# Reading a soft wall from energy loss: H atoms on diamond

An H atom of mass $m$ = 1.008 amu and speed $v$ strikes a model diamond surface head-on and is reflected. The surface is one classical oscillator of mass $M$ and angular frequency $\omega$, initially at rest. The wall is

$$V=A\,e^{-(z-u)/L},$$

where $z$ is the height of the atom and $u$ the oscillator's displacement, both positive outwards.

The values below were made for this exercise, in the form that a classical trajectory calculation would give. $\Delta$ is the energy transferred to the oscillator, and the standard errors are independent.

| Run | $v$ (m/s) | $\Delta$ (meV) | Standard error (meV) |
|---|---|---|---|
| 1 | 10000 | 10.6 | 0.4 |
| 2 | 15000 | 55 | 2 |

**Task:** infer $L$ and $M$. The model assumes that the oscillator has the TO frequency of bulk diamond, 1332 cm⁻¹ (compiled value, arXiv:cond-mat/0412643), so $\omega$ = 2.51 × 10¹⁴ rad/s.

## Step 1. The force pulse

Take weak recoil: $|u|\ll L$, so $u$ is dropped from the force.

**Predict:** how does the duration of the pulse depend on $L$ and $v$?

With the turning point at $t=0$, energy conservation gives $\dot z=v\tanh(vt/2L)$. The force on the atom is therefore

$$F(t)=m\ddot z=\frac{mv^2}{2L}\,\mathrm{sech}^2\frac{vt}{2L}.$$

The duration scales as $L/v$. The oscillator feels $-F(t)$.

## Step 2. The energy transferred

**Predict:** which feature of the pulse decides the final energy of the oscillator?

Put $a=\dot u+i\omega u$. The equation $M(\ddot u+\omega^2u)=-F$ becomes $\dot a-i\omega a=-F/M$. Integrating from rest, the final energy $M|a|^2/2$ is

$$\Delta=\frac{1}{2M}\left|\int_{-\infty}^{\infty}F(t)\,e^{-i\omega t}\,dt\right|^2 .$$

The Fourier component at $\omega$ decides. Using

$$\int_{-\infty}^{\infty}\mathrm{sech}^2 s\,\cos ks\,ds=\frac{\pi k}{\sinh(\pi k/2)},\qquad k=\frac{2\omega L}{v},$$

we obtain

$$\boxed{\Delta=\frac{(2\pi m\omega L)^2}{2M\sinh^2(\pi\omega L/v)}}$$

For $\omega L/v\to0$ this tends to $(2mv)^2/2M$, the result of a sudden impulse $2mv$. For $\pi\omega L\gg v$ it tends to

$$\Delta\simeq\frac{8(\pi m\omega L)^2}{M}\,e^{-2\pi\omega L/v},$$

which is the adiabatic cutoff.

## Step 3. Separate the unknowns

**Predict:** which combination of the two data removes $M$?

Define $X=\pi\omega L$ and $x_i=X/v_i$. The ratio gives

$$r=\sqrt{\frac{\Delta_2}{\Delta_1}}=\frac{\sinh x_1}{\sinh x_2}.$$

Let $q_i=x_i\coth x_i$. Then $d\ln r/d\ln X=q_1-q_2$. Since

$$\frac{d}{dx}(x\coth x)=\frac{\sinh2x-2x}{2\sinh^2x}>0\quad(x>0)$$

and $x_1>x_2$, the ratio rises steadily with $X$, from $v_2/v_1$ towards infinity. There is one positive root if $r>v_2/v_1$. Here $r$ = 2.28 and $v_2/v_1$ = 1.50, so the condition is met.

The numerical root is $x_1$ = 2.37, with $x_2$ = 1.58. Hence

$$L=\frac{x_1v_1}{\pi\omega},\qquad M=\frac{2m^2X^2}{\Delta_1\sinh^2x_1}.$$

These give $L$ = 0.300 Å and $M$ = 39.9 amu. The mass is an effective parameter of the model oscillator.

The transferred energy $\Delta$ from the boxed weak-recoil result is plotted against $v$ together with its two limits, for an H atom with $L$ = 0.300 Å, $M$ = 39.9 amu and $\omega$ = 2.51 × 10¹⁴ rad/s held fixed. The full curve follows the adiabatic limit at low speed and approaches the sudden limit from below at high speed. Both runs lie on it by construction, close to the adiabatic limit.

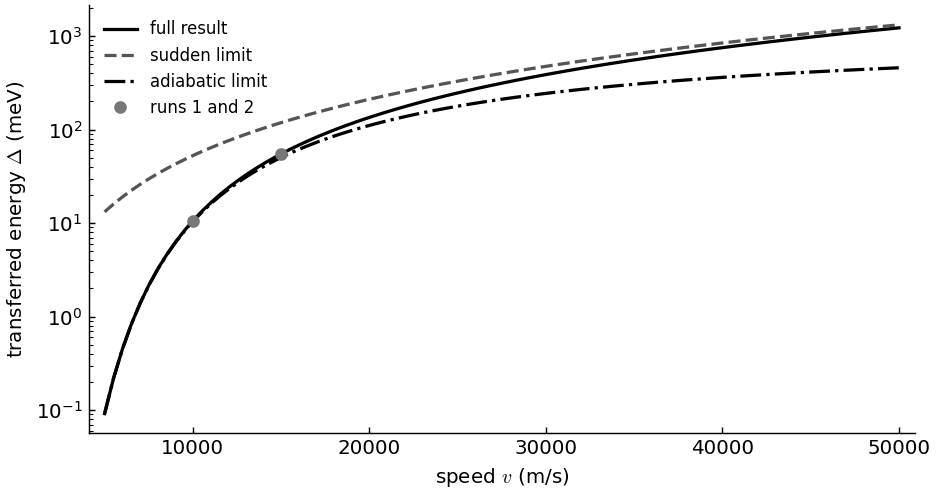

## Step 4. Carry the errors through

**Predict:** will $L$ or $M$ have the larger relative error?

Let $\epsilon_i=\delta\Delta_i/\Delta_i$. Differentiating the logarithm of the boxed result at fixed $m$, $\omega$ and $v_i$ gives

$$\epsilon_i=2(1-q_i)\frac{\delta L}{L}-\frac{\delta M}{M}.$$

Solving the pair of equations,

$$\frac{\delta L}{L}=\frac{\epsilon_2-\epsilon_1}{2(q_1-q_2)},\qquad
\frac{\delta M}{M}=\frac{(q_2-1)\epsilon_1-(q_1-1)\epsilon_2}{q_1-q_2}.$$

For independent errors with relative standard deviations $s_1,s_2$,

$$\frac{\sigma_L}{L}=\frac{\sqrt{s_1^2+s_2^2}}{2(q_1-q_2)},\qquad
\frac{\sigma_M}{M}=\frac{\sqrt{(q_2-1)^2s_1^2+(q_1-1)^2s_2^2}}{q_1-q_2}.$$

The relative errors are 3.8 % for $L$ and 8.4 % for $M$, so the mass has the larger one. The inferred values are

- $L$ = 0.300 ± 0.011 Å
- $M$ = 39.9 ± 3.4 amu

**Predict:** what happens if the assumed $\omega$ is changed?

The data fix $X=\pi\omega L$ and $M$. Thus $L$ changes as $1/\omega$, while $M$ stays the same. The quoted errors are those of the data at fixed $\omega$.

## Step 5. Check weak recoil

The driven displacement is

$$u(t)=-\frac{1}{M\omega}\int_{-\infty}^{t}\sin[\omega(t-t')]\,F(t')\,dt'.$$

Because $|\sin|\le1$ and the total impulse is $2mv$,

$$\frac{|u|}{L}\le\frac{2mv}{M\omega L}.$$

At the higher speed the inferred parameters make this bound 0.10. It measures the recoil left out of the force in Step 1.